Hover height of particles above a hot wafer: the leading-term assumption

Near a hot wafer the gas flows down and thermophoresis pushes particles up, towards colder gas. With a downward gas speed a y² and an upward thermophoretic speed C ν|T′|/T, the two cancel at

y₀ = √(C ν |T′| / (a T)).

This page examines one assumption in that formula: that the hover height is small enough for each speed to be replaced by its leading term at the wafer. Dropping it adds a correction of relative size κy₀/2, derived below. In our model of GaN particles in a nitrogen rotating-disk reactor, the correction raises the hover height by 16.0 %.

1. Conventions and premises

y is the height above the wafer and r the distance from the rotation axis. A prime means d/dy, and the subscript w means "at the wafer". The vertical gas velocity w is positive upwards, so the downward speed is −w. The wafer faces up and turns at angular speed ω. Two wall quantities recur:

G = −T′(0), the size of the temperature gradient at the wafer;
β = G/T_w, the same gradient relative to the wafer temperature.

The premises are:

• The flow is steady, laminar and axisymmetric. The radial velocity is r f(y), the azimuthal velocity is r g(y), and w and T depend on y alone.
• The gas does not slip at the wafer, and no net flow passes through it: f(0) = 0, g(0) = ω, w(0) = 0.
• The gas is ideal, and its pressure is taken as uniform. Hence ρT is constant, and no radial pressure gradient drives the flow.
• The viscosity μ and the thermal conductivity k both vary as Tⁿ, and the heat capacity per mass c_p is constant. The kinematic viscosity is ν = μ/ρ.
• Viscous heating, heat released in the gas and radiation absorbed by it are left out.
• Gravity, particle inertia and Brownian motion are left out, and C is constant.

"Hovering" refers to the vertical motion alone. A particle at the hover height still moves outwards with the radial gas velocity r f.

2. Where the assumption enters

Mass conservation reads

(ρw)′ = −2ρf.

No slip gives f(0) = 0, so f starts as a y, with a = f′(0). We take a > 0, which means outward flow next to the wafer. Putting f = a y and ρ = ρ_w into mass conservation and integrating from the wafer gives

−w = a y².

This is the first use of the assumption: the bending of f and the change of ρ with height have both been dropped. The second use is in the thermophoretic speed, which is given its wafer value

V = C ν_w G/T_w = C ν_w β.

Setting a y² = V gives y₀ = √(V/a). All properties in y₀ are therefore wafer values.

The balance is stable. Below y₀ the upward speed wins, and above y₀ the downward speed wins, so a displaced particle returns.

To find the first correction, we need the next term in y for both speeds.

3. The thermophoretic speed has no first-order correction

Temperature, gradient and viscosity all change with height, so a correction to V might be expected at first order in y. It cancels. Write the speed as

C ν|T′|/T = C μ|T′|/(ρT).

Here ρT is constant. Since μ and k vary with the same power of T, the numerator μ|T′| is proportional to k|T′|, the conductive heat flux. The energy equation says how this flux varies:

(kT′)′ = ρ c_p w T′.

Near the wafer w is of order y², so the right-hand side is of order y². Integrating once shows that kT′ departs from its wafer value at order y³. The thermophoretic speed therefore stays at V through order y². The first correction comes entirely from the gas flow.

4. The next term in the gas flow

The radial momentum equation is

(μf′)′ = ρ(f² + w f′ − g²).

At the wafer f and w vanish and g = ω, so

(μf′)′ = −ρ_w ω² at y = 0.

The gas at the wafer turns with it and needs an inward acceleration ω²r. With no radial pressure gradient, viscous stress has to supply it. This makes the stress μf′ fall with height.

Now write f = a y + b y². To first order in y, the temperature is T_w(1 − βy), which gives

μ = μ_w(1 − nβy),
ρ = ρ_w(1 + βy).

Differentiating μf′ at the wafer gives μ_w(2b − nβa). Equating this to −ρ_w ω² yields

b = −ω²/(2ν_w) + nβa/2.

The first part is the effect of rotation. The second arises because the cooler gas higher up is less viscous, so a given stress produces a steeper velocity profile.

Next, integrate mass conservation with these expansions:

−ρw = ρ_w [a y² + (2/3)(b + βa) y³] + terms of order y⁴.

Dividing by ρ = ρ_w(1 + βy) subtracts βa from the coefficient of y³:

−w = a y² + (2b/3 − βa/3) y³ + terms of order y⁴.

Insert b and take out the factor a y²:

−w = a y² (1 − κy) + terms of order y⁴,

κ = ω²/(3 ν_w a) + (1 − n)β/3.

κ is an inverse length. Its first part comes from rotation and its second from property changes. The second part vanishes for n = 1, where the viscosity and density effects cancel. For n < 1 both parts are positive, so the gas pushes down less strongly than a y² suggests.

5. The corrected hover height

The balance is now

a y² (1 − κy) = V = a y₀².

Put y = y₀(1 + ε), with ε of first order in κy₀. To that order the left-hand side is a y₀²(1 + 2ε − κy₀), so ε = κy₀/2 and

y₁ = y₀ (1 + κy₀/2).

The factor 1/2 comes from the square root in y₀: a fractional drop in the downward speed becomes half that fractional rise in height.

Do not solve the cubic balance in the hope of a better answer. Its root differs from y₁ at relative order y₀², and the omitted y⁴ term of the gas flow contributes at that same order. The cubic root would therefore contain an incomplete second correction.

6. Size in the rotating-disk reactor

We take a wafer at 1300 K and a rotation rate of 15 revolutions per second. The remaining inputs are assumed parameters of a model gas and model particles:

• kinematic viscosity at the wafer: ν_w = 7 cm²/s
• temperature gradient at the wafer: G = 100 K/mm
• property exponent: n = 0.7
• thermophoretic coefficient: C = 0.55
• dimensionless wall shear: σ = 0.51

The wall shear sets the flow coefficient through

a = σ ω √(ω/ν_w).

The near-wall expansion does not determine σ, because σ depends on the flow through the whole layer. GaN enters this calculation through C alone, so no bulk property of the solid is needed once C has been assumed.

The steps are:

1. The angular speed is ω = 94.2 s⁻¹, and the viscous length δ = √(ν_w/ω) is 2.73 mm.
2. The flow coefficient is a = 17.6 mm⁻¹ s⁻¹.
3. The thermophoretic speed is V = 29.6 mm/s.
4. The leading-term hover height is y₀ = 1.30 mm.
5. The rotation part of κ is 0.240 mm⁻¹ and the property part is 0.00769 mm⁻¹, so κ = 0.248 mm⁻¹.
6. The relative correction is κy₀/2 = 16.0 %.
7. The corrected hover height is y₁ = 1.50 mm, which is 0.208 mm above y₀.

In this model the property part of κ is less than a tenth of the rotation part. Most of the correction thus comes from the bending of the radial velocity profile.

The speeds tell the same story. At y₀, the corrected gas flow is slower than a y₀² by the fraction κy₀. A particle placed there would not hover: it would rise at Vκy₀ = 9.50 mm/s. As it rises, the downward gas speed increases and the net speed falls towards zero.

The corrected balance is also stable. The derivative of a y²(1 − κy) is a y(2 − 3κy), which is positive as long as 3κy < 2. At y₁ the model gives 3κy₁ = 1.12, so the downward speed still increases with height there.

7. What changes the correction

Using δ, the relative correction can be written without any dimensional quantity:

κy₀/2 = (1/2) √(Cβδ/σ) · [1/(3σ) + (1 − n)βδ/3].

The group βδ is the fractional temperature drop across one viscous length, if the wall gradient is continued linearly. Two cases show how to use this form.

Weaker gradient. Reduce G to a quarter and keep all other inputs, including σ. Then y₀ halves to 0.648 mm. The rotation part of the correction halves as well, and the property part falls to one eighth. The total correction becomes 7.83 %.

The hover height is plotted against the gradient G, with and without the correction, for a wafer at 1300 K turning at 15 revolutions per second; ν_w, n, C and σ also keep their values from section 6. Both heights rise with G, and the gap between the curves, y₁ − y₀, widens to 0.208 mm at G = 100 K/mm.

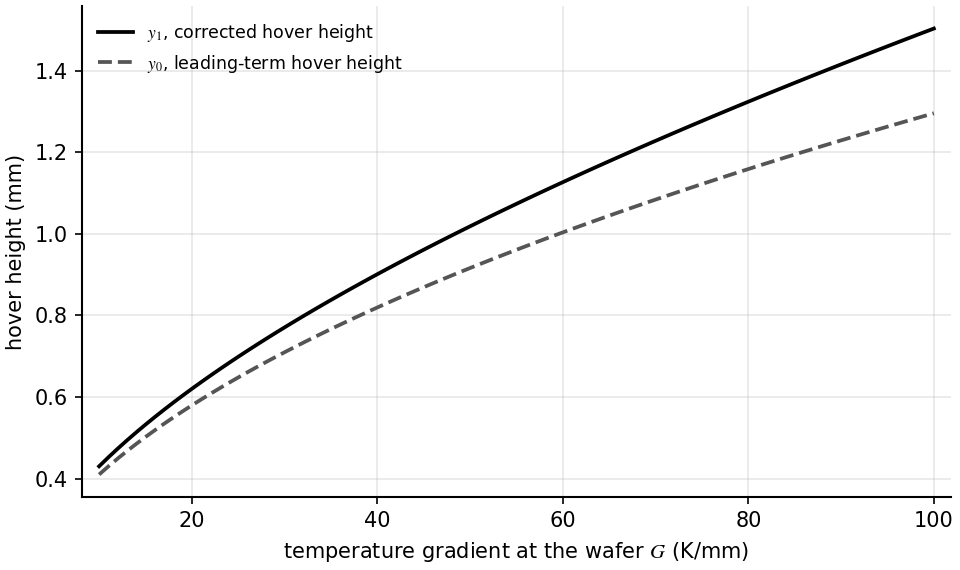

Faster rotation. Multiply the rotation rate by four and keep ν_w and σ. Then δ halves. If G doubles at the same time, βδ is unchanged. The hover height y₀ halves to 0.648 mm, but the relative correction stays at 16.0 %. A thinner layer brings the particles closer to the wafer without making the leading-term formula relatively more accurate at this order. The reason is that the hover height and the distance over which the flow profile bends shrink together.

For a quick estimate, compute y₀ from wafer properties, compute κ, and compare κy₀/2 with the accuracy you need. If the correction matters, use y₁. Under the premises of section 1, it includes every term of first order in y₀, including those from the change of gas properties with temperature.